<document>
\section*{Geometry of two-shot sequential lateral solidification}

\subsection*{Statement}

A thin film receives two laser shots. Each shot melts it through its thickness in parallel stripes of width $W$ and period $P$, and the second pattern is shifted by $P/2$ across the stripes. Crystals grow into each molten stripe from its two edges. The one-sided growth length $X$ is the distance that one growth front can cover before nucleation ends its advance. Under the five premises listed below, the following results hold.

\begin{enumerate}
\item[(a)] The whole film consists of laterally grown material after the two shots if and only if
\begin{equation}
\frac{P}{2}<W<\min(P,\,2X).
\label{eq:window}
\end{equation}
\item[(b)] In this window the boundaries left by colliding fronts are equally spaced, and their spacing is independent of $W$ and $X$:
\begin{equation}
L=\frac{P}{2}.
\label{eq:spacing}
\end{equation}
Each grain between two such boundaries has a part of length $(P-W)/2$ grown in the first shot and a part of length $W/2$ grown in the second.
\item[(c)] The spacing obeys
\begin{equation}
L<2X,
\label{eq:bound}
\end{equation}
and every positive value below $2X$ is reached by a suitable choice of $P$ and $W$.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item \emph{Geometry.} The film is uniform, unbounded in its plane and initially fine-grained. The stripes run along $y$, and $x$ is the coordinate across them. Each line of constant $y$ is treated as a one-dimensional system, so the description concerns the lengths of grains along $x$ and leaves their widths along $y$ open.

\item \emph{Melting.} A shot melts the full thickness inside its stripes and erases the earlier structure there. The rest of the film stays solid and unchanged. The stripes are open intervals in $x$, so their edge lines belong to the solid. The width $W$ is that of the melt and is the same in both shots. Between the shots the film solidifies completely and returns to its starting temperature, which lies below the melting point.

\item \emph{Seeded growth.} At the time $t=0$, counted separately for each shot, each edge of a solid strip of nonzero width sends a front into the adjoining liquid. The front continues the crystal found at that edge, so that no boundary forms on its starting line. All fronts advance by the same distance $\xi(t)$, a continuous and strictly increasing function with $\xi(0)=0$ that does not depend on $W$, on $P$ or on the seed.

\item \emph{Nucleation.} At a fixed time $t_{\mathrm n}$ any remaining liquid nucleates and solidifies as fine grains, which stop the fronts. The growth length is defined by
\begin{equation}
X=\xi(t_{\mathrm n}).
\label{eq:X}
\end{equation}
The pulse, the substrate and the preheating enter the model through this length. The limiting case in which two fronts meet at $t_{\mathrm n}$ itself is counted as nucleated.

\item \emph{Collision.} Two fronts that meet before $t_{\mathrm n}$ stop and leave a grain boundary parallel to the stripes, called a transverse boundary.
\end{enumerate}

Processing is called \emph{complete} when every point has been melted at least once and its last solidification was by a lateral front. A completely processed film thus contains neither original nor nucleated material. The letters $n$ and $m$ denote integers.

\subsection*{Proof}

\paragraph{Step 1: the first shot.}
Put the origin at the centre of a first-shot stripe. The molten stripes are
\begin{equation}
S_n:\quad |x-nP|<\frac{W}{2}.
\label{eq:first}
\end{equation}
If $W\ge P$, neighbouring stripes touch or overlap and no solid strip of nonzero width remains. By premise 3 no front starts, and by premise 4 the whole film nucleates. The second shot has the same width and period and does the same. Complete processing therefore requires
\begin{equation}
W<P,
\label{eq:seed}
\end{equation}
which is taken to hold in the remaining steps.

The two fronts in $S_n$ start at its edges and move towards each other. Their positions and the width of the liquid between them are
\begin{equation}
x_\pm(t)=nP\pm\left[\frac{W}{2}-\xi(t)\right],
\qquad
x_+-x_-=W-2\xi(t).
\label{eq:fronts}
\end{equation}
They meet when $\xi(t)=W/2$. Since $\xi$ rises continuously and strictly from $0$ to $X$, this equation has a solution with $t<t_{\mathrm n}$ if and only if
\begin{equation}
W<2X.
\label{eq:meet}
\end{equation}
Inserting $\xi=W/2$ in \eqref{eq:fronts} places the collision at $x=nP$. The stripe then holds two laterally grown crystals, each of length $W/2$, with a transverse boundary between them. If instead $W\ge 2X$, the fronts stop at $x_\pm(t_{\mathrm n})$ and leave a nucleated band
\begin{equation}
|x-nP|\le\frac{W}{2}-X
\label{eq:band}
\end{equation}
of width $W-2X$.

\paragraph{Step 2: the second shot.}
The shifted stripes are
\begin{equation}
S'_n:\quad \left|x-\left(n+\tfrac12\right)P\right|<\frac{W}{2}.
\label{eq:second}
\end{equation}
The stripe $S'_{-1}$ ends at $x=-P/2+W/2$, and $S'_0$ begins at $x=P/2-W/2$. By periodicity, the strips that stay solid during the second shot are
\begin{equation}
G_n:\quad |x-nP|\le\ell,
\qquad
\ell=\frac{P-W}{2},
\label{eq:solid}
\end{equation}
where $\ell>0$ by \eqref{eq:seed}. The sets $G_n$ and $S'_n$ cover the $x$ axis without overlap. By premise 2, the final structure in $G_n$ is the one left by the first shot. The final structure in $S'_n$ is that of Step 1 displaced by $P/2$, because the fronts follow the same law $\xi(t)$ whatever their seeds are. The two kinds of region can therefore be examined separately.

\paragraph{Step 3: the conditions are necessary.}
The condition $W<P$ was obtained in Step 1. If $W\ge2X$, each stripe $S'_n$ acquires a nucleated band at its centre, and no later shot removes it. Hence $W<2X$ is necessary.

Suppose next that $W\le P/2$. Then \eqref{eq:solid} gives $\ell\ge W/2$, so there are points with
\begin{equation}
\frac{W}{2}\le|x|\le\ell.
\label{eq:missed}
\end{equation}
They lie in $G_0$ and are not melted by the second shot. They lie outside $S_0$, and they also lie outside every other first-shot stripe, since $\ell<P/2<P-W/2$. They keep the original material, so $W>P/2$ is necessary as well.

\paragraph{Step 4: the conditions are sufficient.}
Let \eqref{eq:window} hold. The edge of $S_0$ is at $W/2$ and the edge of $G_0$ is at $\ell$. Their difference is the overlap of a first-shot stripe with a neighbouring second-shot stripe,
\begin{equation}
d=\frac{W}{2}-\ell=W-\frac{P}{2}>0.
\label{eq:overlap}
\end{equation}
Each $G_n$ thus lies inside $S_n$. Because $W<2X$, the first shot filled $S_n$ by lateral growth, so $G_n$ consists of laterally grown material. Because $W<P$, each $G_n$ has nonzero width and seeds the second shot, and because $W<2X$, the resulting fronts fill every $S'_n$. The regions $G_n$ and $S'_n$ make up the whole film, so processing is complete. This proves (a).

\paragraph{Step 5: the final boundaries.}
The first-shot boundary at $x=nP$ is at the centre of $G_n$ and survives the second shot. The second shot adds a boundary at the centre $x=(n+\tfrac12)P$ of each $S'_n$. By premise 3 no boundary forms where the second-shot fronts start. The transverse boundaries are therefore at
\begin{equation}
x_m=m\,\frac{P}{2},
\label{eq:positions}
\end{equation}
with even $m$ from the first shot and odd $m$ from the second. Their spacing is \eqref{eq:spacing}.

Consider the grain between $x=0$ and $x=P/2$. In the first shot a crystal grows in the negative $x$ direction, from $W/2$ to $0$. The second shot remelts its part between $\ell$ and $W/2$, together with the fine-grained seed from which it started. The part between $0$ and $\ell$ remains and seeds growth in the positive $x$ direction, from $\ell$ to $P/2$. The two parts form one crystal of length
\begin{equation}
\ell+\frac{W}{2}=\frac{P-W}{2}+\frac{W}{2}=\frac{P}{2}.
\label{eq:sum}
\end{equation}
Widening the stripes lengthens the second part by as much as it shortens the first, which is why $W$ drops out. Reflection about $x=0$ and translation by $P$ carry this grain into all the others. This proves (b).

\paragraph{Step 6: the bound on the spacing.}
Combining \eqref{eq:spacing} with \eqref{eq:window} gives
\begin{equation}
L=\frac{P}{2}<W<2X,
\label{eq:chain}
\end{equation}
which is \eqref{eq:bound}. Conversely, take any $L$ with $0<L<2X$ and set $P=2L$. Both $P$ and $2X$ exceed $L$, so the interval $L<W<\min(2L,2X)$ is not empty, and any width in it satisfies \eqref{eq:window}. This proves (c).

The window is therefore open for $P<4X$. Its upper end is set by the need for seeds when $P<2X$, and by nucleation when $2X<P<4X$. The spacing approaches $2X$ as $P\to4X$, which forces $W\to2X$ and $d\to0$. In that limit each of the two parts in \eqref{eq:sum} tends to $X$.

\subsection*{Area fractions}

The same construction gives the composition of the film for any $W<P$. The two intervals \eqref{eq:missed} have a total length $2\ell-W=P-2W$ per period when this quantity is positive. The fraction of original material is thus
\begin{equation}
f_0=\max\left(0,\;1-\frac{2W}{P}\right).
\label{eq:f0}
\end{equation}
Let $b=\max(0,\,W-2X)$ be the width of a nucleated band. The second shot leaves one whole band per period. The first-shot band \eqref{eq:band} is concentric with $G_n$, whose width is $P-W$, so the smaller of these two widths survives. The nucleated fraction is
\begin{equation}
f_{\mathrm n}=\frac{b+\min(b,\,P-W)}{P}.
\label{eq:fn}
\end{equation}
Both fractions vanish in the window \eqref{eq:window}. There each period contains two overlaps of width $d$, and the fraction of the film that is melted twice is
\begin{equation}
f_2=\frac{2d}{P}=\frac{2W}{P}-1.
\label{eq:f2}
\end{equation}

\subsection*{Departure from the half-period shift}

Keep $P$ and $W$ in the window and let the shift be $P/2+\delta$. Shifts that differ by $P$ are equivalent, so it suffices to take $|\delta|\le P/2$. The solid strips become $|x-nP-\delta|\le\ell$, and the second-shot boundaries move to $(n+\tfrac12)P+\delta$.

By the argument of Steps 3 and 4, processing is complete when each solid strip lies inside the nearest first-shot stripe. This requires $|\delta|+\ell<W/2$, that is, $|\delta|<d$. The first-shot boundary lies in the interior of the solid strip when $|\delta|<\ell$. Both conditions are met for
\begin{equation}
|\delta|<\Delta,
\qquad
\Delta=\min(\ell,\,d).
\label{eq:tolerance}
\end{equation}
The spacings then alternate between $P/2+\delta$ and $P/2-\delta$. The larger is less than $P/2+d=W$, so it too stays below $2X$.

Equations \eqref{eq:solid} and \eqref{eq:overlap} give $2\ell+d=P/2$. Since neither $\ell$ nor $d$ is smaller than $\Delta$,
\begin{equation}
\Delta\le\frac{P}{6}.
\label{eq:best}
\end{equation}
Equality holds for $\ell=d$, that is, for $W=2P/3$, a width that lies in the window when $P<3X$. Moreover $L=W-d<2X-\Delta$, so a tolerance $\Delta$ lowers the upper bound on the mean spacing by the same amount.

If $\ell<|\delta|<d$, processing is still complete, but the second shot melts the first-shot boundaries. Each solid strip then lies within one first-shot crystal, one boundary per period remains, and the spacing is $P$. This case needs $\ell<d$, or $P<3W/2<3X$, and so admits spacings between $2X$ and $3X$. The bound \eqref{eq:bound} thus depends on the survival of the first-shot boundaries, which the half-period shift ensures.

\subsection*{Numerical illustration}

Take a preheated silicon film that obeys premises 1 to 5, with a given growth length $X=5\,\mu\mathrm{m}$. With a half-period shift, the boundary spacing must stay below $10\,\mu\mathrm{m}$ and the period below $20\,\mu\mathrm{m}$.

For an assumed period $P=14\,\mu\mathrm{m}$, which exceeds $2X$, nucleation sets the upper end of the window:
\begin{equation}
7\,\mu\mathrm{m}<W<10\,\mu\mathrm{m}.
\label{eq:example}
\end{equation}
An assumed width of $6\,\mu\mathrm{m}$, below the window, leaves 14.3\,\% of the model film unmelted by \eqref{eq:f0}. An assumed width of $10.5\,\mu\mathrm{m}$, above it, leaves 7.14\,\% nucleated by \eqref{eq:fn}.

The window appears as the range of widths in which both $f_0$ and $f_{\mathrm n}$ vanish, when these fractions are plotted against $W<P$ for $P=14\,\mu\mathrm{m}$ and $X=5\,\mu\mathrm{m}$. The original material decreases linearly and disappears at $W=P/2$, while the nucleated material rises from zero at $W=2X$. Beyond $W=P/2+X=12\,\mu\mathrm{m}$ the nucleated fraction stays at 28.6\,\%, because the first-shot bands then fill the solid strips, which narrow as fast as the second-shot bands widen.

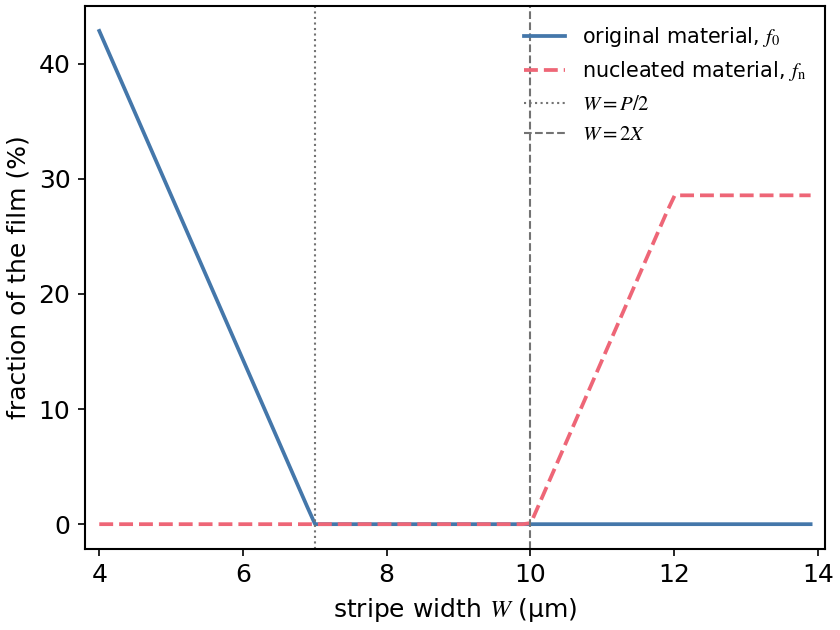

An assumed width $W=9\,\mu\mathrm{m}$ lies inside the window. Each front travels $4.50\,\mu\mathrm{m}$ and meets its partner $0.50\,\mu\mathrm{m}$ short of the growth length. The overlap is $d=2\,\mu\mathrm{m}$, so 28.6\,\% of the film is melted twice. The tolerance on the shift is $\Delta=2\,\mu\mathrm{m}$, compared with the largest value for this period, $2.33\,\mu\mathrm{m}$ at $W=9.33\,\mu\mathrm{m}$. At the half-period shift each grain keeps $2.50\,\mu\mathrm{m}$ from the first shot and gains $4.50\,\mu\mathrm{m}$ in the second. The final boundary spacing of the model film is
\begin{equation}
L=\frac{P}{2}=7\,\mu\mathrm{m},
\label{eq:final}
\end{equation}
which is 1.40 times the one-sided growth length.
\end{document}